Selective and triple-quantum nutation of a half-integer quadrupolar spin

1. Premises and conventions

(a) One nucleus of half-integer spin I ≥ 3/2 sits in a crystal. The electric field gradient at its site is axially symmetric, and the static field lies along the symmetry axis z.

(b) Spin operators are dimensionless, and Hamiltonians are divided by ħ. The Larmor frequency ω₀ carries its sign.

(c) The radiofrequency field rotates at ω₀ in the xy plane. A linearly polarised field is represented by its resonant rotating component. The strength is ω₁ = 2πν₁ > 0.

(d) Relaxation and couplings to other spins are left out.

(e) The initial deviation of the density operator from unity, divided by its scale factor, is I_z.

With the coupling constant C_Q = e²qQ/h the quadrupole term is

H_Q = 2π C_Q [3I_z² − I(I+1)] / [4I(2I−1)].

Define Δ = 2πν_Q = 2π · 3C_Q / [2I(2I−1)]. Then

H_Q = (Δ/2) [I_z² − I(I+1)/3].

The level difference between m and m−1 follows:

E(m) − E(m−1) = (Δ/2)[m² − (m−1)²] = Δ(m − 1/2).

The central transition (m = 1/2) has offset zero. The satellite 3/2 ↔ 1/2 has offset Δ, which is the meaning of Δ below. Take Δ > 0.

2. Rotating frame

The laboratory Hamiltonian is

H_lab = ω₀I_z + H_Q + ω₁(I_x cos ω₀t + I_y sin ω₀t).

Since exp(−iφI_z) I_x exp(iφI_z) = I_x cos φ + I_y sin φ, the last term is I_x rotated about z by ω₀t. Write ρ_lab = exp(−iω₀tI_z) ρ exp(iω₀tI_z). The rotation removes ω₀I_z and leaves H_Q unchanged, because H_Q commutes with I_z. Hence

H = H_Q + ω₁I_x,  dρ/dt = −i[H, ρ],  ρ(0) = I_z.

3. What is detected

Let a_m = ⟨m|I₊|m−1⟩ = √[I(I+1) − m(m−1)]. For the central transition

a_½ = √[I(I+1) + 1/4] = I + 1/2 ≡ M.

After the pulse H_Q acts alone. It multiplies each coherence by a phase factor of frequency Δ(m − 1/2), so every transition gives its own line, and the pulse fixes the line amplitudes. The transverse signal Tr(ρI₊) weights the coherence between m and m−1 by a_m. Take as the signal of that line

S_m = a_m Im⟨m|ρ|m−1⟩.

The sum over all lines is −Tr(ρI_y). The central signal is S_C = M Im⟨½|ρ|−½⟩.

4. Initial slope

At t = 0 the commutator [H_Q, I_z] vanishes, so

dρ/dt = −iω₁[I_x, I_z] = −ω₁I_y.

Because ⟨½|I_y|−½⟩ = −iM/2,

dS_C/dt at t = 0 equals M²ω₁/2.

Δ has dropped out. The central signal therefore starts with the same slope for every ratio ω₁/Δ.

5. Non-selective pulse

The propagator under H differs from exp(−iω₁tI_x) by at most ‖H_Q‖t in norm. At fixed flip angle θ = ω₁t this bound vanishes as Δ/ω₁ → 0. In that limit

ρ = I_z cos θ − I_y sin θ,
S_m = (a_m²/2) sin θ,
S_C = (M²/2) sin ω₁t.

The total signal is Tr(I_y²) sin θ. The three Cartesian components have equal traces of their squares, and their squares sum to I(I+1) times the unit matrix of dimension 2I+1. Thus

Tr(I_y²) = I(I+1)(2I+1)/3.

The central share of the non-selective intensity is

f = (M²/2) / [I(I+1)(2I+1)/3]
 = (I + 1/2)² / [(2/3) I(I+1)(2I+1)].

With I(I+1) = M² − 1/4 and 2I+1 = 2M this becomes f = 3M/(4M² − 1).

6. Selective pulse

Now let ω₁/Δ → 0 at fixed ω₁t. Go to the interaction picture of H_Q. The radiofrequency term becomes A + B(t), where

A = Mω₁s_x,
B(t) = (ω₁/2) Σ' a_m [ |m⟩⟨m−1| exp(iΔ(m−1/2)t) + h.c. ].

Here s_x, s_y, s_z are spin-1/2 operators on the pair |½⟩, |−½⟩, and the primed sum omits m = 1/2. A is constant because the pair is degenerate under H_Q.

Each term of B oscillates with a frequency of magnitude at least Δ. Its time integral G(t) = ∫₀ᵗ B(s) ds is therefore bounded by a constant times ω₁/Δ. The constant depends on I alone.

Let U be the propagator generated by A + B, and set W = exp(iAt)U. Then dW/dt = −i exp(iAt)BU. Integration by parts gives

W − 1 = −i exp(iAt)G(t)U(t) + ∫₀ᵗ exp(iAs)[−AG + G(A + B)]U ds.

A and B are each bounded by a constant times ω₁. Hence

‖W − 1‖ ≤ c (ω₁/Δ)(1 + ω₁t),

with c depending on I alone. At fixed ω₁t the right side tends to zero, so U → exp(−iAt). The satellites drop out.

On the central pair I_z acts as s_z. Its remaining part commutes with A. The evolution of the pair is

s_z → s_z cos(Mω₁t) − s_y sin(Mω₁t).

Since ⟨½|s_y|−½⟩ = −i/2,

S_C = (M/2) sin(Mω₁t).

The consequences are:

• The central nutation frequency is (I + 1/2)ν₁.
• The peak of S_C is M/2. The non-selective peak of the same line is M²/2. The ratio is 1/(I + 1/2).
• The slope at t = 0 is (M/2)(Mω₁) = M²ω₁/2, as found in section 4.
• The first maximum comes at ω₁t = π/(2M), against π/2 for the non-selective pulse.

The reduced peak compares central line with central line. Compared with the total non-selective signal, the selective peak is f/M.

I | nutation frequency/ν₁ | peak ratio | central share f
3/2 | 2 | 1/2 | 0.400
5/2 | 3 | 1/3 | 0.257
7/2 | 4 | 1/4 | 0.190
9/2 | 5 | 1/5 | 0.152

7. Spin 3/2: reduction to two blocks

The selective limit leaves the populations of ±3/2 untouched on the time scale 1/ω₁. Their slow exchange needs a solution that keeps the satellites. For I = 3/2 the matrix elements are a_(3/2) = √3, a_½ = 2 and a_(−½) = √3, and

H_Q|±3/2⟩ = (Δ/2)|±3/2⟩,
H_Q|±1/2⟩ = −(Δ/2)|±1/2⟩.

H is unchanged when m and −m are exchanged. Use the combinations

|a±⟩ = (|3/2⟩ ± |−3/2⟩)/√2,
|b±⟩ = (|1/2⟩ ± |−1/2⟩)/√2.

They obey

I_x|a±⟩ = (√3/2)|b±⟩,
I_x|b±⟩ = (√3/2)|a±⟩ ± |b±⟩.

States of different sign do not mix. In the basis (a, b) each sign has the block

H± = [ Δ/2 , √3ω₁/2 ; √3ω₁/2 , −Δ/2 ± ω₁ ].

The mean of its diagonal is ±ω₁/2, and half the diagonal difference is (Δ ∓ ω₁)/2. With

R± = √[(Δ ∓ ω₁)² + 3ω₁²] = √(Δ² ∓ 2Δω₁ + 4ω₁²)

the eigenvalues are ±ω₁/2 + R±/2 and ±ω₁/2 − R±/2, where the sign of ω₁/2 is that of the block.

As ω₁ → 0 the upper eigenvalue of each block belongs to |a±⟩ and the lower one to |b±⟩. The two splittings are

ω_T = ω₁ − (R₋ − R₊)/2 (upper pair, triple quantum),
ω_C = ω₁ + (R₋ − R₊)/2 (lower pair, central).

They satisfy ω_T + ω_C = 2ω₁ for any Δ.

8. Triple-quantum frequency for ω₁ ≪ Δ

From R₋² − R₊² = 4Δω₁ it follows that R₋ − R₊ = 4Δω₁/(R₊ + R₋), so

ω_T = ω₁ [1 − 2Δ/(R₊ + R₋)].

Put x = ω₁/Δ. The sum of the roots is obtained from its square:

R₊R₋ = Δ²√(1 + 4x² + 16x⁴) = Δ²(1 + 2x² + 6x⁴ + …),
(R₊ + R₋)² = 2Δ² + 8ω₁² + 2R₊R₋ = 4Δ²(1 + 3x² + 3x⁴ + …),
R₊ + R₋ = 2Δ(1 + (3/2)x² + (3/8)x⁴ + …).

Taking the reciprocal,

2Δ/(R₊ + R₋) = 1 − (3/2)x² + (15/8)x⁴ − …

The triple-quantum nutation frequency is therefore

ω_T = [3ω₁³/(2Δ²)] [1 − (5/4)(ω₁/Δ)² + …].

The leading term is 3ω₁³/(2Δ²). In ordinary frequencies it reads ν_T = 3ν₁³/(2ν_Q²). The sum rule of section 7 gives the central frequency to the same order:

ω_C = 2ω₁ − 3ω₁³/(2Δ²) + …

The cube can be traced to three steps of the ladder. Write the upper eigenvalue as Δ/2 + δ±. The characteristic equation of H± is

δ±(Δ + δ± ∓ ω₁) = 3ω₁²/4.

Because δ± is of order ω₁²/Δ,

δ± = [3ω₁²/(4Δ)] [1 ± ω₁/Δ + O(x²)].

The common part 3ω₁²/(4Δ) shifts both outer levels equally and causes no nutation. The difference δ₊ − δ₋ is 3ω₁³/(2Δ²) to leading order. It equals twice the product of the three matrix elements √3ω₁/2, ω₁ and √3ω₁/2, divided by the two energy denominators Δ.

9. Triple-quantum coherence

The frequency describes an exchange whose amplitude must also be found. Let ω₁ < Δ and define

cos β± = (Δ ∓ ω₁)/R±,  sin β± = √3ω₁/R±.

Let σ_z and σ_x be Pauli matrices in the basis (a, b). Then H± = ±ω₁/2 + (R±/2)(σ_z cos β± + σ_x sin β±). The propagator elements from |a±⟩ and |b±⟩ to |a±⟩ are

u± = exp(∓iω₁t/2) [cos(R±t/2) − i cos β± sin(R±t/2)],
v± = −i exp(∓iω₁t/2) sin β± sin(R±t/2).

I_z exchanges the signs: I_z|a±⟩ = (3/2)|a∓⟩ and I_z|b±⟩ = (1/2)|b∓⟩. Hence

z ≡ ⟨a₊|ρ(t)|a₋⟩ = (3/2)u₊u₋* + (1/2)v₊v₋*.

Returning to the states |±3/2⟩, and using that ρ connects blocks of opposite sign,

⟨3/2|ρ|−3/2⟩ = (−z + z*)/2 = −i Im z.

For small x, sin β± is of order x and 1 − cos β± is of order x². Let ε± be the upper eigenvalue of H±. Then

|u± − exp(−iε±t)| ≤ 1 − cos β±.

As ε₊ − ε₋ = ω_T, the coherence is

⟨3/2|ρ|−3/2⟩ = (3i/2) sin(ω_Tt) + r,

|r| ≤ (3/2)[(1 − cos β₊) + (1 − cos β₋)] + (1/2) sin β₊ sin β₋.

The bound holds at all times and is of order x². The amplitude 3/2 is half the initial population difference, which is 3 between the outer levels.

The leading sine first peaks at

t_T = π/(2ω_T) ≈ πΔ²/(3ω₁³).

The operator I₊ connects neighbouring m, so this coherence does not contribute to Tr(ρI₊). A further pulse must convert it into a single-quantum coherence before detection.

10. Illustration: a nitride semiconductor model

Consider triple-quantum excitation of a cation nucleus in a model hexagonal nitride semiconductor crystal. Its spin is assumed to be 3/2, and its site is assumed to satisfy premise (a). The assumed satellite offset is ν_Q = 1 MHz, which corresponds to C_Q = 2ν_Q = 2 MHz. The assumed radiofrequency strength is ν₁ = 100 kHz. All results below belong to this model.

The expansion parameter is

x = ν₁/ν_Q = 0.100.

The leading triple-quantum formula gives

ν_T = 3ν₁³/(2ν_Q²) = 1.500 kHz.

The closed formula of section 7, with angular frequencies divided by 2π, gives

ν_T = 1.481 kHz,
ν_C = 198.5 kHz.

The leading triple-quantum value lies above the closed one by 1.27 percent of the latter. The selective central value 2ν₁ is 200 kHz.

From the closed frequencies, the quarter periods are

central transition: 1/(4ν_C) = 1.26 µs,
triple quantum: t_T = 1/(4ν_T) = 169 µs.

The triple-quantum pulse is longer by a factor of 134.

Propagation of the full four-level density operator to t_T gives Im⟨3/2|ρ|−3/2⟩ = 1.483. The leading amplitude is 3/2, and the bound on the deviation is 0.060.

Doubling ν₁ at fixed ν_Q multiplies the closed ν_T by 7.69, against the factor 8 of the cubic law. For this model the doubled field shortens the quarter period of the triple-quantum nutation to 21.9 µs.

The closed triple-quantum and central frequencies are compared with the cubic law 3ν₁³/(2ν_Q²) and the selective value 2ν₁, as functions of ν₁ at fixed ν_Q = 1 MHz. For ν₁ ≪ ν_Q each closed curve follows its limiting law, and the triple-quantum nutation is slower by orders of magnitude. As ν₁ approaches ν_Q, both closed curves fall visibly below these laws and the ratio of the two frequencies shrinks.

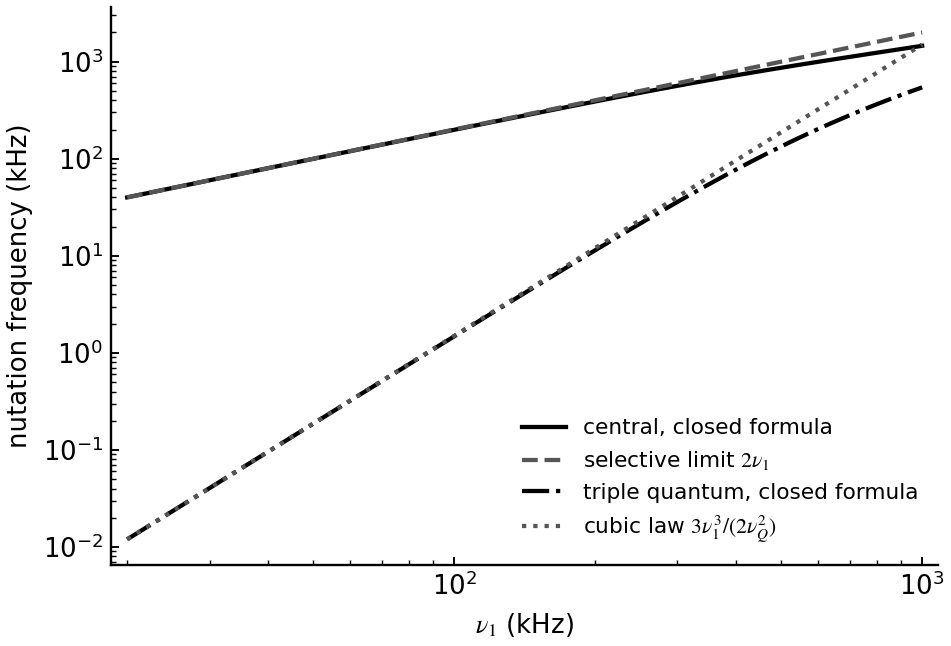

